# One-third partial aliasing in the twelve-run Plackett-Burman design

**Comment 1, on "the model".** Each factor $i$ has two levels, coded $x_i=-1$ (low) and $x_i=+1$ (high). The premises for the response in run $r$ are

$$y_r=\beta_0+\sum_i\beta_i x_{ri}+\sum_{j<k}\beta_{jk}x_{rj}x_{rk}+\varepsilon_r,\qquad \mathbb{E}[\varepsilon_r]=0 .$$

Interactions of three or more factors are set to zero. The main effect is the change of the mean response from low to high, averaged over both levels of the other factors:

$$\theta_i=2\beta_i .$$

The interaction effect is half the difference between the effect of $j$ at high $k$ and its effect at low $k$:

$$\theta_{jk}=\tfrac12\left[2(\beta_j+\beta_{jk})-2(\beta_j-\beta_{jk})\right]=2\beta_{jk}.$$

The fraction one third refers to this pair of definitions. If the interaction were defined without the factor one half, it would equal $4\beta_{jk}$, and the same bias would be one sixth of it.

**Comment 2, on "the design".** Number the eleven columns $0,\dots,10$ and the first eleven runs $0,\dots,10$. Column $c$ is high in run $r$ when $c-r$, reduced modulo 11, lies in

$$S=\{0,1,3,4,5,9\}.$$

The twelfth run has every column low. Since $S$ has six members, each column is high in six runs and low in six, so its entries sum to zero.

**Comment 3, on "the columns are orthogonal".** Take two columns $c\ne c'$. Both are high in run $r$ when $s=c-r$ and $s'=c'-r$ both lie in $S$. The number of such runs is therefore the number of ordered pairs in $S$ with $s'-s=c'-c$ modulo 11. All differences are listed here.

| $s$ | $s'-s$ modulo 11, for the other five $s'$ |
|---|---|
| 0 | 1, 3, 4, 5, 9 |
| 1 | 10, 2, 3, 4, 8 |
| 3 | 8, 9, 1, 2, 6 |
| 4 | 7, 8, 10, 1, 5 |
| 5 | 6, 7, 9, 10, 4 |
| 9 | 2, 3, 5, 6, 7 |

Each of the differences $1,\dots,10$ occurs three times. Two columns are thus high together in three runs. Each is high in six runs, so the combinations high-low and low-high also occur $6-3=3$ times, and low-low occurs $12-9=3$ times. The product of the two columns sums to $3-3-3+3=0$.

**Comment 4, on "the product sum of three columns".** For three distinct columns write

$$J_{ijk}=\sum_{r=1}^{12}x_{ri}x_{rj}x_{rk}.$$

Let $t$ be the number of runs in which all three are high. Every pair of columns shows each of its four level combinations three times. Subtraction then fixes all eight counts:

| Levels of $i,j,k$ | Runs | Product |
|---|---|---|
| $+++$ | $t$ | $+1$ |
| $++-$, $+-+$, $-++$ | $3-t$ each | $-1$ |
| $+--$, $-+-$, $--+$ | $3-(3-t)=t$ each | $+1$ |
| $---$ | $3-t$ | $-1$ |

Hence

$$J_{ijk}=4t-4(3-t)=8t-12,\qquad t\in\{0,1,2,3\}.$$

The possible values are $-12,-4,4,12$. In particular $J_{ijk}$ cannot vanish, and $J_{ijk}^2\ge16$.

**Comment 5, on a gap that counting leaves open.** Pairwise orthogonality of three columns does not by itself exclude $\pm12$. Let columns $a$ and $b$ show each level combination three times, and set $c=ab$. Then $c$ sums to zero, $\sum ac=\sum b=0$ and $\sum bc=\sum a=0$, yet $\sum abc=12$. The exclusion needs more than pairwise orthogonality of the three columns; Comment 6 obtains it from the other columns of the design.

**Comment 6, on "plus or minus four".** Put a column of ones beside the eleven factor columns and call the resulting $12\times12$ matrix $M$. Comments 2 and 3 say that

$$M^{\mathsf T}M=12\,I .$$

For a square matrix this makes $M^{\mathsf T}/12$ the inverse of $M$, so also $MM^{\mathsf T}=12\,I$.

Now fix two factor columns $j\ne k$ and let $u$ be their product, $u_r=x_{rj}x_{rk}$. Its entries are $\pm1$, so $u^{\mathsf T}u=12$ and

$$\left|M^{\mathsf T}u\right|^2=u^{\mathsf T}MM^{\mathsf T}u=12\cdot12 .$$

The twelve entries of $M^{\mathsf T}u$ are as follows.

- The column of ones gives $\sum_r x_{rj}x_{rk}=0$.
- Column $j$ gives $\sum_r x_{rj}^2x_{rk}=\sum_r x_{rk}=0$, and column $k$ gives zero in the same way.
- The remaining nine columns $i$ give the sums $J_{ijk}$.

Therefore

$$\sum_{i\ne j,k}J_{ijk}^2=12\cdot12=9\cdot16 .$$

Nine terms, none below 16, add up to nine times 16. Each must equal 16:

$$J_{ijk}=\pm4\quad\text{for any three distinct factor columns.}$$

A screen with fewer than eleven factors uses a subset of the columns, so the statement carries over to it unchanged.

**Comment 7, on "each main effect is biased".** Let eight factors occupy eight of the columns, and fit by least squares a model with an intercept and eight main effects. The nine fitted columns are orthogonal with squared length 12. The normal equations therefore separate, and

$$\hat\beta_i=\frac1{12}\sum_r x_{ri}y_r,\qquad \hat\theta_i=2\hat\beta_i=\frac16\sum_r x_{ri}y_r .$$

The last expression is the mean of the six high runs minus the mean of the six low runs. Insert the model of Comment 1 and take the expectation. The intercept and the other main effects drop out by orthogonality. An interaction $\beta_{ik}$ that contains factor $i$ enters with $\sum_r x_{ri}^2x_{rk}=0$ and drops out too. What remains is

$$\mathbb{E}[\hat\beta_i]=\beta_i+\sum_{\substack{j<k\\ j,k\ne i}}\frac{J_{ijk}}{12}\,\beta_{jk}.$$

With the sign $s_{ijk}=J_{ijk}/4=\pm1$, multiplication by two gives the result:

$$\boxed{\;\mathbb{E}[\hat\theta_i]=\theta_i+\frac13\sum_{\substack{j<k\\ j,k\ne i}}s_{ijk}\,\theta_{jk}\;}$$

**Comment 8, on "every interaction not involving that factor".** For eight factors the sum has $\binom72$ terms, one for each pair among the other seven factors. The contributions carry signs and may add or cancel. The triangle inequality gives the bound

$$\left|\mathbb{E}[\hat\theta_i]-\theta_i\right|\le\frac13\sum_{\substack{j<k\\ j,k\ne i}}|\theta_{jk}| .$$

Since $J_{ijk}$ does not depend on the order of its indices, one sign governs three aliases: that of $jk$ on $i$, that of $ik$ on $j$, and that of $ij$ on $k$.

**Comment 9, on where the rest of an interaction goes.** The twelve columns of $M$ span all response vectors, so the interaction column can be expanded in them:

$$u=\sum_{i\ne j,k}\frac{J_{ijk}}{12}\,x_i=\frac13\sum_{i\ne j,k}s_{ijk}\,x_i .$$

Each of the nine terms has squared length $12/9$. With eight factors, six of the nine columns belong to other factors and three are unassigned. Two thirds of the squared length of $u$ thus enters the fitted main effects, and one third, equal to 4, stays in the residuals.

This residual part is not zero, so $u$ is linearly independent of the nine fitted columns. A fit that adds this one interaction column has full rank. If all other interactions vanish, its least-squares estimates are unbiased.

**Comment 10, on removing the alias.** Add twelve mirror runs in which all eight factors are reversed. Each product $x_jx_k$ keeps its value while $x_i$ changes sign, so the product sum over the 24 runs is

$$J_{ijk}-J_{ijk}=0 .$$

The main-effect columns remain orthogonal, now with squared length 24. The estimate becomes $\hat\theta_i=\frac1{12}\sum x_iy$ over all 24 runs, and under the model of Comment 1 its expectation is $\theta_i$. A constant offset between the two halves does not alter this, because $x_i$ sums to zero within each half.

**Comment 11, a copper plating screen worked through.** The response is the edge-minus-centre thickness of a plated copper film, in nm. The eight factors take columns 0 to 7 in this order:

- A, current density
- B, suppressor concentration
- C, accelerator concentration
- D, leveller concentration
- E, chloride concentration
- F, bath temperature
- G, wafer rotation speed
- H, electrolyte flow

The process is a model with assumed parameters: a mean response of 40 nm, main effects $\theta_A=$ 9 nm and $\theta_B=$ −15 nm, and interaction effects $\theta_{BC}=$ 18 nm and $\theta_{AB}=$ 12 nm. All other effects are zero. The last column of the table gives the expected response, so random error does not enter.

| Run | A | B | C | D | E | F | G | H | Expected response (nm) |
|---|---|---|---|---|---|---|---|---|---|
| 1 | + | + | − | + | + | + | − | − | 34.0 |
| 2 | − | + | + | − | + | + | + | − | 31.0 |
| 3 | + | − | + | + | − | + | + | + | 37.0 |
| 4 | − | + | − | + | + | − | + | + | 13.0 |
| 5 | − | − | + | − | + | + | − | + | 40.0 |
| 6 | − | − | − | + | − | + | + | − | 58.0 |
| 7 | + | − | − | − | + | − | + | + | 55.0 |
| 8 | + | + | − | − | − | + | − | + | 34.0 |
| 9 | + | + | + | − | − | − | + | − | 52.0 |
| 10 | − | + | + | + | − | − | − | + | 31.0 |
| 11 | + | − | + | + | + | − | − | − | 37.0 |
| 12 | − | − | − | − | − | − | − | − | 58.0 |

A sign can be read off by counting. Factors A, B and C are all high in one run, run 9. So $t=1$, $J_{ABC}=8-12=-4$ and $s_{ABC}=-1$. The same count for the other triples gives the signs below. A dash marks an interaction that contains the factor and therefore contributes nothing.

| Factor | True effect (nm) | Sign of BC | Sign of AB | Expected estimate (nm) |
|---|---|---|---|---|
| A | 9 | − | — | 3.0 |
| B | −15 | — | — | -15.0 |
| C | 0 | — | − | -4.0 |
| D | 0 | − | − | -10.0 |
| E | 0 | − | − | -10.0 |
| F | 0 | − | + | -2.0 |
| G | 0 | + | − | 2.0 |
| H | 0 | − | − | -10.0 |

Factor D shows the arithmetic. Its six high runs, 1, 3, 4, 6, 10 and 11, average 35.0 nm, and its six low runs average 45.0 nm. The difference is -10.0 nm. The boxed formula gives the same value:

$$\mathbb{E}[\hat\theta_D]=0-\tfrac13\theta_{BC}-\tfrac13\theta_{AB}.$$

In this model D, E and H have no effect, yet each has an expected estimate larger in magnitude than that of A, which does have one. For F and G the two contributions have opposite signs and partly cancel.

How large must the interaction BC be before factors without any effect look stronger than A? The plot shows the magnitudes of the expected estimates against $\theta_{BC}$, with $\theta_A=$ 9 nm and $\theta_{AB}=$ 12 nm held fixed. The lines cross at $\theta_{BC}=$ 7.5 nm, and beyond this value D, E and H appear stronger than A.

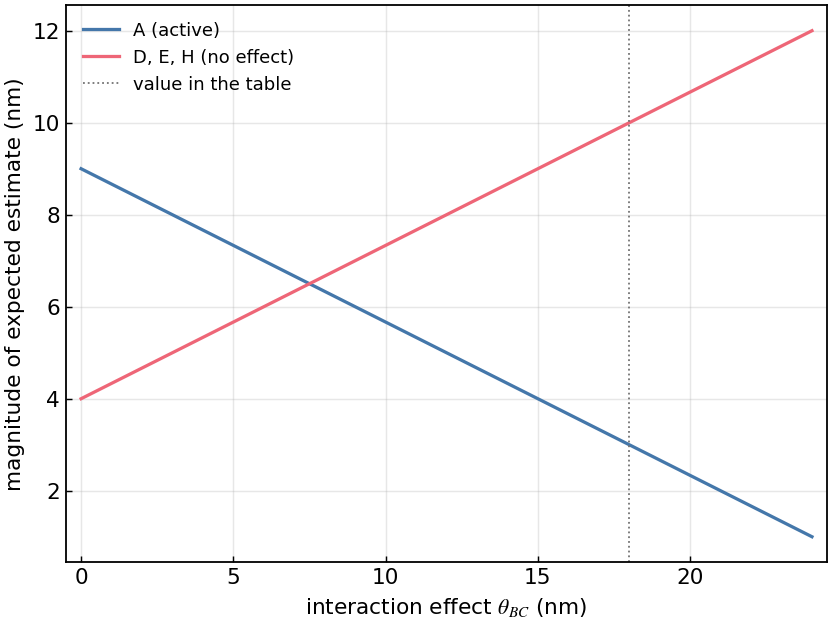

Now add the twelve mirror runs, with an assumed offset of 5 nm between the two halves. The expected estimates become 9.0 nm for A and -15.0 nm for B, and zero for the other six factors. These are the true main effects of the model.